\section*{Die attach film and solder mask on a reflow ramp: source term in the normalised moisture equation}

\subsection*{Question}

A die attach film (layer 1, thickness $h_1$) lies between silicon and a solder mask (layer 2, thickness $h_2$). The temperature $T(t)$ is the same everywhere in the stack and rises with time. Water dissolves with concentration $C_i=S_i(T)\,p$, where $p$ is the pressure of the vapour in local equilibrium with the dissolved water and $S_i$ is the solubility coefficient of layer $i$. The pressure $p$ is continuous at the interface. In the model the silicon and the outer face of the mask pass no water, the thicknesses are fixed, and no water reacts or collects in voids.

\begin{itemize}
\item[(a)] Derive the equation for $p$ in each material.
\item[(b)] Reduce the stack to two cells, one for each layer.
\item[(c)] Solve the two-cell model in closed form for a linear temperature ramp.
\item[(d)] Evaluate it for a ramp from 423 K to 523 K that starts at a uniform pressure of 0.1 MPa.
\item[(e)] Compare the result with a calculation in which $C/S$ diffuses without a source.
\end{itemize}

\subsection*{(a) Equation for the pressure (5 marks)}

At uniform temperature Fick's law gives the flux $\mathbf J=-D_i\nabla C$, with $D_i$ uniform within the layer. Conservation of water then requires
\begin{equation}
\frac{\partial C}{\partial t}=D_i\nabla^2 C .
\end{equation}
Since $S_i$ depends on time but not on position within the layer, inserting $C=S_ip$ gives
\begin{equation}
S_i\frac{\partial p}{\partial t}+p\,\frac{dS_i}{dt}=D_iS_i\nabla^2p .
\end{equation}
Division by $S_i$ yields
\begin{equation}
\boxed{\;\frac{\partial p}{\partial t}=D_i\nabla^2p-p\,\frac{d\ln S_i}{dt}\;}
\end{equation}
At the interface $p$ and the normal component of $D_iS_i\nabla p$ are continuous. If the solubility falls on heating, $d\ln S_i/dt<0$ and the last term raises the pressure.

\subsection*{(b) Two-cell model (5 marks)}

Let $p_1$ and $p_2$ be the cell pressures. Define $b_i=h_iS_i$, so that $n_i=b_ip_i$ is the mass of water per unit area in layer $i$. Each cell pressure is assigned to the middle of its layer. With interface pressure $p_{\mathrm i}$, the flux from film to mask is
\begin{equation}
J=\frac{2D_1S_1}{h_1}(p_1-p_{\mathrm i})=\frac{2D_2S_2}{h_2}(p_{\mathrm i}-p_2).
\end{equation}
Eliminating $p_{\mathrm i}$ gives
\begin{equation}
J=G(p_1-p_2),\qquad \frac1G=\frac{h_1}{2D_1S_1}+\frac{h_2}{2D_2S_2}.
\end{equation}
The model takes the two diffusion times to be equal and constant, $h_1^2/D_1=h_2^2/D_2=\tau$. Then $h_i/(D_iS_i)=\tau/b_i$, and
\begin{equation}
G=\lambda\,\frac{b_1b_2}{b_1+b_2},\qquad \lambda=\frac2\tau .
\end{equation}
The balances are $dn_1/dt=-J$ and $dn_2/dt=J$. Because $n_i=b_ip_i$ and $h_i$ is fixed, they become
\begin{align}
\frac{dp_1}{dt}&=-\frac{G}{b_1}(p_1-p_2)-p_1\frac{d\ln S_1}{dt},\\
\frac{dp_2}{dt}&=+\frac{G}{b_2}(p_1-p_2)-p_2\frac{d\ln S_2}{dt}.
\end{align}
The exchange terms stand for $D_i\nabla^2p$, and the source terms have the form found in (a).

\subsection*{(c) Closed solution (6 marks)}

The total $N=n_1+n_2$ is constant. Let $x=n_1/N$ be the share of the water held by the film, and let
\begin{equation}
f=\frac{b_1}{b_1+b_2}
\end{equation}
be the share it would hold at equal pressures. Then
\begin{equation}
p_1-p_2=\frac{n_1}{b_1}-\frac{N-n_1}{b_2}=N\,\frac{b_1+b_2}{b_1b_2}\,(x-f),
\end{equation}
and the two balances reduce to one equation:
\begin{equation}
\frac{dx}{dt}=-\lambda\,[x-f(t)] .
\end{equation}

For the ramp $T=T_0+\beta t$, the model uses $S_i=S_{i0}\exp[-\gamma_i(T-T_0)]$. Hence $S_i=S_{i0}e^{-a_it}$ with $a_i=\gamma_i\beta$, and the source term in cell $i$ is $+a_ip_i$. With $r=h_2S_{20}/(h_1S_{10})$ and $\kappa=a_1-a_2>0$,
\begin{equation}
f(t)=\frac{1}{1+r\,e^{\kappa t}} .
\end{equation}
The ramp rate is now chosen so that $\kappa=\lambda$, that is
\begin{equation}
\beta=\frac{2}{\tau(\gamma_1-\gamma_2)} .
\end{equation}
Write $s=\lambda t$. A uniform initial pressure $p_0$ means $x(0)=1/(1+r)$. The integrating factor $e^s$ gives
\begin{equation}
e^{s}x(s)=\frac1{1+r}+\int_0^s\frac{e^{u}}{1+re^{u}}\,du ,
\end{equation}
and therefore
\begin{equation}
\boxed{\;x(s)=e^{-s}\left[\frac1{1+r}+\frac1r\ln\frac{1+re^{s}}{1+r}\right]\;}
\end{equation}
Since $N=p_0h_1S_{10}(1+r)$, the pressures are
\begin{equation}
\frac{p_1}{p_0}=(1+r)\,x\,e^{a_1t},\qquad
\frac{p_2}{p_0}=\frac{1+r}{r}\,(1-x)\,e^{a_2t}.
\end{equation}

The sign of the pressure difference follows from the equation for $x$. Because $x(0)=f(0)$,
\begin{equation}
x-f=-\int_0^t e^{-\lambda(t-t')}\,\frac{df}{dt'}\,dt' ,
\end{equation}
and $df/dt'<0$ makes this positive for $t>0$. The film pressure therefore exceeds the mask pressure, and water flows from film to mask, although the initial pressures are equal. The unequal source terms create the difference.

\subsection*{(d) Numbers (5 marks)}

The layers are 20 $\mu$m (film) and 30 $\mu$m (mask) thick. The assumed film diffusivity is 4 $\mu$m$^2$/s, so $\tau=$ 100 s. Equal diffusion times then fix the mask diffusivity at 9 $\mu$m$^2$/s. The assumed solubility coefficients at $T_0$ are $S_{10}=$ 20 and $S_{20}=$ 40 kg/(m$^3$ MPa), and the assumed temperature coefficients are $\gamma_1=$ 0.025 and $\gamma_2=$ 0.015 K$^{-1}$. The results below belong to this model system.

These inputs give $r=$ 3, $\lambda=$ 0.0200 s$^{-1}$ and $\beta=$ 2 K/s. The ramp lasts 50 s, and the stack holds $N=$ 0.160 g/m$^2$ of water. The last column of the table is the pressure at which both layers would be in equilibrium with each other, $p_*=N/(b_1+b_2)$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (s) & $T$ (K) & $x$ & $f$ & $p_1$ (MPa) & $p_2$ (MPa) & $p_*$ (MPa)\\
\hline
0 & 423 & 0.250 & 0.250 & 0.1 & 0.1 & 0.1\\
25 & 473 & 0.232 & 0.168 & 0.324 & 0.217 & 0.235\\
50 & 523 & 0.194 & 0.109 & 0.943 & 0.482 & 0.532\\
\hline
\end{tabular}
\end{center}

The part played by the source follows from $p_i=n_i/(h_iS_i)$:
\begin{equation}
\ln\frac{p_i(t)}{p_0}=a_it+\ln\frac{n_i(t)}{n_i(0)} .
\end{equation}
The first term on the right is the time integral of $-d\ln S_i/dt$. The second is due to exchange of water. At the end of the ramp they are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Layer & source & exchange & $\ln(p_i/p_0)$\\
\hline
film & 2.50 & −0.256 & 2.24\\
mask & 1.50 & 0.0726 & 1.57\\
\hline
\end{tabular}
\end{center}

In both layers the source term is larger in magnitude than the exchange term.

\subsection*{(e) Comparison with the general statement (4 marks)}

\textbf{The source in the cells and in the continuum.} Let $z$ run from the silicon into the film, and average the equation of (a) over $0<z<h_1$. With no flux at the silicon and flux $J$ into the mask, the mean pressure $\bar p_1$ obeys
\begin{equation}
\frac{d\bar p_1}{dt}=-\frac{J}{h_1S_1}-\bar p_1\frac{d\ln S_1}{dt}.
\end{equation}
This is the film equation of (b), with $p_1$ in place of $\bar p_1$. The source term thus passes into the two-cell model unchanged. The approximation lies in the flux, which the cells express as $G(p_1-p_2)$.

\textbf{Leaving the source out.} Let $w=C/S$ be treated as a plain diffusing variable, so that
\begin{equation}
\frac{dw_1}{dt}=-\frac{G}{b_1}(w_1-w_2),\qquad
\frac{dw_2}{dt}=\frac{G}{b_2}(w_1-w_2).
\end{equation}
The water content implied by these equations changes at the rate
\begin{equation}
\frac{d}{dt}(b_1w_1+b_2w_2)=-a_1b_1w_1-a_2b_2w_2<0 ,
\end{equation}
although the stack is sealed. From the uniform start, $w_1=w_2=p_0$ at all times. The calculation then predicts no rise in pressure, and at the end of the ramp it retains the fraction
\begin{equation}
\frac{b_1+b_2}{h_1S_{10}+h_2S_{20}}
\end{equation}
of the initial water, which is 0.188. The missing fraction, 0.812, has left through no surface. The model with the source conserves $N$ and gives a film pressure 9.43 times the initial one.

The pressure in each layer is plotted against the temperature reached on the ramp, for $\beta=$ 2 K/s, a uniform initial pressure of 0.1 MPa and the layer data of (d). The film pressure $p_1$ rises above the equilibrium value $p_*$ and the mask pressure $p_2$ stays below it, with a gap that widens on heating. The calculation without the source remains at $p_0$ throughout.

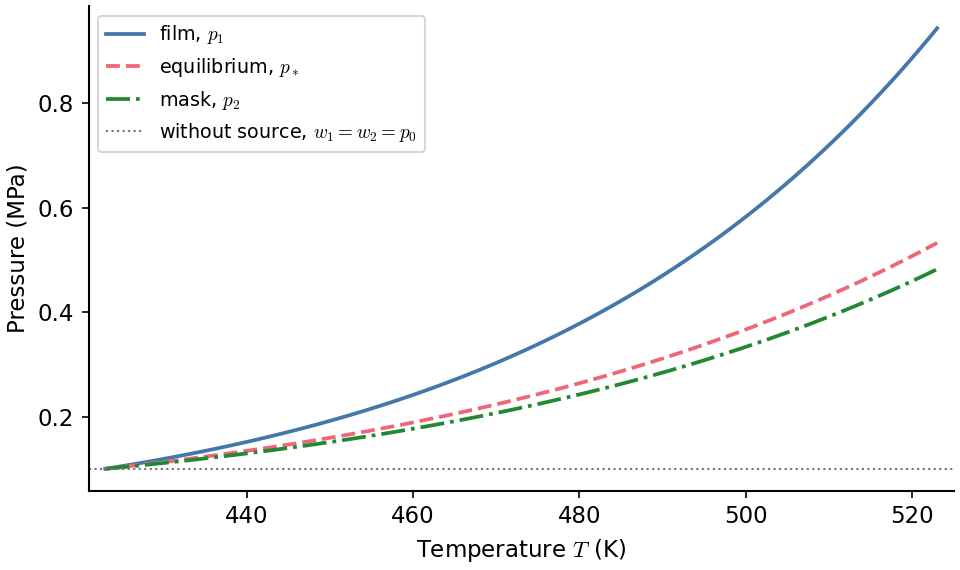

\textbf{Condition for a plain equation.} The equations with and without source differ by $p\,d\ln S_i/dt$. Where $p>0$, this vanishes if and only if $dS_i/dt=0$. Hence $C/S$ obeys the plain diffusion equation in a layer containing water if and only if $S_i$ is constant in time.

\textbf{Equal relative changes of solubility.} Let $a_1=a_2=a$, with $\lambda$ now independent of $\kappa=0$. Then $f$ is constant, $x$ keeps its initial value, and
\begin{equation}
p_1=p_2=p_0e^{at}.
\end{equation}
No water moves, yet the pressure rises, so the source is needed here too. In this case a different variable, $u=C/S_{i0}$ with the fixed initial solubility, does obey
\begin{equation}
\frac{\partial u}{\partial t}=D_i\nabla^2u .
\end{equation}
It equals $p\,e^{-at}$ in both layers and is therefore continuous at the interface. If $a_1\neq a_2$, then $u=p\,e^{-a_it}$ jumps at the interface for $t>0$ wherever $p>0$ there.